# Response of the composition jump and its hysteresis in an InN–GaN film

**Question.** I hold an unstrained In$_x$Ga$_{1-x}$N film under indium vapour, gallium vapour and nitrogen at $T_0$ = 1000 K. How do its composition jump and the widest possible hysteresis respond when I change, in turn, the metal ratio, the nitrogen pressure, the interaction energy, the temperature and the distance from the critical point?

## Premises

I write A for InN and B for GaN, and $p_A$, $p_B$ for the partial pressures of In and Ga atoms. The gases are ideal and no liquid metal forms. The film is uniform and stoichiometric, has a fixed number of cation sites, and carries no elastic or interface energy. It is a regular solution with molar mixing enthalpy $Wx(1-x)$. I assume a temperature-independent $W$ = 25 kJ/mol, so the numbers below belong to this model. With $R$ the gas constant and $w=W/RT$, the activities are

$$a_A=x\,e^{w(1-x)^2},\qquad a_B=(1-x)\,e^{wx^2}.$$

For each metal M, the reaction M(g) + ½N₂ ⇌ MN(film) is in equilibrium when $a=Kp$. I absorb the nitrogen pressure into the constants, so $K_A$ and $K_B$ are both proportional to $p_{\mathrm{N_2}}^{1/2}$. My control variable is

$$r=\frac{K_Ap_A}{K_Bp_B}=\frac{q}{q_J},\qquad q=\frac{p_A}{p_B},\qquad q_J=\frac{K_B}{K_A}.$$

At each $q$ I adjust the common level of the metal pressures so that the film neither grows nor evaporates. The exchange In(g) + GaN ⇌ Ga(g) + InN has the equilibrium constant $K_A/K_B$, so its standard Gibbs energy gives $\ln q_J=\Delta G^\circ/RT$.

## The jump and the window

Exchanging a fraction $x$ of the cations with the vapour changes the Gibbs energy per mole of sites, in units of $RT$, by

$$\phi(x)=x\ln x+(1-x)\ln(1-x)+wx(1-x)-x\ln r .$$

With $m=2x-1$, the condition $d\phi/dx=0$, which is $a_A/a_B=r$, becomes

$$f(m)\equiv 2\operatorname{artanh}m-wm=\ln r. \tag{1}$$

A solution is a local minimum where $f'(m)=2/(1-m^2)-w$ is positive. Below $T_c=W/2R$ this slope is negative for $|m|<s$, with

$$s=\sqrt{1-2/w}=\sqrt{1-2RT/W}.$$

The minima therefore form a Ga-rich branch, $m<-s$, and an In-rich branch, $m>s$.

Since $\phi(x)-\phi(1-x)=-m\ln r$, the lowest minimum is Ga-rich for $r<1$ and In-rich for $r>1$. The equilibrium composition jumps at $r=1$, that is at $K_Ap_A=K_Bp_B$. It goes from $(1-m_b)/2$ to $(1+m_b)/2$, so the jump in $x$ equals $m_b$, the positive root of

$$2\operatorname{artanh}m_b=w\,m_b. \tag{2}$$

Along the Ga-rich branch $f$ rises to $f(-s)$, and for larger $\ln r$ this branch has no solution. Because $f$ is odd, the In-rich branch ends at the opposite value. Metastable branches thus persist at most to $|\ln r|=h$, where

$$h=ws-2\operatorname{artanh}s=\frac{2s}{1-s^2}-2\operatorname{artanh}s. \tag{3}$$

A film that crosses the barrier between the minima switches earlier, so the edges $q_\pm=q_Je^{\pm h}$ bound the hysteresis loop. I call the range between them the window.

Two rising branches, one Ga-rich and one In-rich, are joined by an unstable falling part when I plot $\ln r$ from (1) against $x$ for $W$ = 25 kJ/mol and $T_0$ = 1000 K. The equilibrium film jumps between the outer crossings of $r=1$, while a metastable film can follow its branch at most to the turning point at $\ln r=\pm h$. In the curve for $T_c$ = 1503 K the turning points have merged, and both the jump and the window are gone.

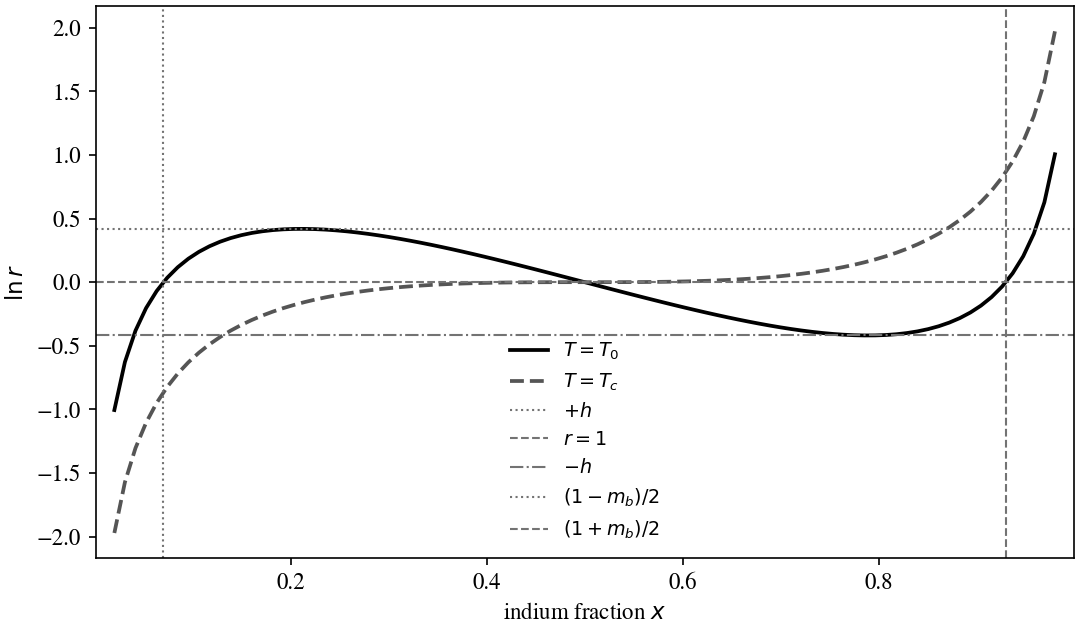

At the starting point, marked by the subscript 0, I find $T_c$ = 1503 K, $w_0$ = 3.01, $s_0$ = 0.579 and $h_0$ = 0.419. The equilibrium $x$ jumps from 0.070 to 0.930, and the window spans a factor $q_+/q_-$ = 2.31.

## Two response rules

The derivative of $ws-2\operatorname{artanh}s$ with respect to $s$ at fixed $w$ is $w-2/(1-s^2)$, which vanishes by the definition of $s$. Differentiating (3) and (2) then gives

$$\frac{dh}{dw}=s,\qquad \frac{dm_b}{dw}=\frac{m_b}{f'(m_b)}. \tag{4}$$

Both are positive. Since $s$ grows with $w$, a finite change $\Delta h$ lies between $s_0\Delta w$ and $s_1\Delta w$, where $s_1$ is the final value. When $w$ falls, the estimate $s_0\Delta w$ overstates the narrowing.

## Change 1: more indium in the vapour

I start on the Ga-rich branch at $r=1$ and multiply $q$ by 1.2.

*Reasoning.* Here $\ln r$ = 0.182 is below $h_0$, so the branch survives as a metastable state. By (1), $dx/d\ln r=1/(2f')$ is positive, and the initial slope predicts a rise in $x$ of 0.020. This is an underestimate, because $f'$ falls towards the end of the branch.

*Calculation.* Solving (1) gives a rise of 0.025, to $x$ = 0.095, while the stable state lies at $x$ = 0.946. If I double $q$ instead, $\ln 2$ exceeds $h_0$ and the Ga-rich minimum disappears. The film must then go to $x$ = 0.971.

## Change 2: more nitrogen

I multiply the nitrogen pressure by 10 at fixed $q$.

*Reasoning.* Both nitrides contain one nitrogen atom per metal atom, so nitrogen cancels from the exchange reaction. It does not enter $w$ either. I expect no change in $q_J$, $m_b$ or $h$, and lower metal pressures at zero growth.

*Calculation.* Both constants grow by the factor 3.16, which leaves $r$ and equations (1) to (3) unchanged. At the same activities, $p=a/K$ lowers each metal pressure to 0.316 of its former value.

## Change 3: a weaker interaction

I lower $W$ by 10 % at $T_0$.

*Reasoning.* The constants $K_A$ and $K_B$ refer to the pure nitrides, so the jump stays at the same $q_J$. With $\Delta w$ = −0.301, the rules (4) predict a narrower window, $\Delta h\approx$ −0.174, and a smaller jump, $\Delta m_b\approx$ −0.055.

*Calculation.* Equation (3) gives $\Delta h$ = −0.164, between that estimate and the other bound, $s_1\Delta w$ = −0.154. The window shrinks to a factor 1.66. Equation (2) gives $\Delta m_b$ = −0.072. Thus $h$ loses 39 % and the jump loses 8.3 %: the hysteresis is the more sensitive of the two.

## Change 4: a hotter film

I raise the temperature by 100 K at the original $W$. For the exchange reaction I assume $\Delta H^\circ$ = 150 kJ/mol, with $\Delta H^\circ$ and $\Delta S^\circ$ independent of temperature.

*Reasoning.* Heating lowers $w$ and narrows the window. It also favours the endothermic exchange, so the jump moves to a smaller indium share of the vapour. Combining $\ln q_J=\Delta H^\circ/RT-\Delta S^\circ/R$ with (4), I get

$$\frac{d\ln q_\pm}{d(1/RT)}=\Delta H^\circ\pm sW. \tag{5}$$

Since $s_0W$ = 14.5 kJ/mol is smaller than $\Delta H^\circ$, both edges move down on heating, and the upper edge moves further.

*Calculation.* The estimates in the table use (4) and (5) with $s=s_0$. The calculated values use (3) at both temperatures.

| Quantity | Estimate | Calculated |
|---|---|---|
| $\Delta h$ | −0.158 | −0.150 |
| $\Delta\ln q_+$ | −1.80 | −1.79 |
| $\Delta\ln q_-$ | −1.48 | −1.49 |

The centre moves by $\Delta\ln q_J$ = −1.64, and the new window lies wholly below the old one.

It follows that heating at fixed $q$ can force the switch. For a Ga-rich film starting at $r=1$,

$$\ln r=\frac{\Delta H^\circ}{R}\left(\frac1{T_0}-\frac1T\right)$$

rises while $h$ falls. Linearising both, I expect them to meet after a temperature rise

$$\delta T\approx\frac{h_0RT_0^2}{\Delta H^\circ+s_0W},$$

which is 21.2 K. Solving $\ln r=h(T)$ gives 21.7 K as the largest rise that the Ga-rich branch survives.

## Change 5: closer to the critical point

I halve $T_c-T$, from 100 K to 50 K.

*Reasoning.* Here $s^2=(T_c-T)/T_c$, and expanding (3) gives

$$h=\sum_{n\ge1}\frac{4n}{2n+1}\,s^{2n+1}=\frac43s^3+\frac85s^5+\dots$$

The leading term predicts that $h$ is multiplied by $2^{-3/2}$ = 0.354. All coefficients are positive, so $h/s^3$ falls as $s$ falls, and the true factor must be smaller. Equation (2) reads $1+m_b^2/3+\dots=1/(1-s^2)$, so $m_b\approx\sqrt3\,s$ to leading order. The jump should be multiplied by about $2^{-1/2}$ = 0.707.

*Calculation.* By (3), $h$ falls from 0.0248 to 0.00842, a factor 0.339. By (2), the jump falls from 0.435 to 0.312, a factor 0.717. To leading order $h/m_b$ is proportional to $T_c-T$, so the hysteresis closes faster than the composition jump as the film approaches $T_c$.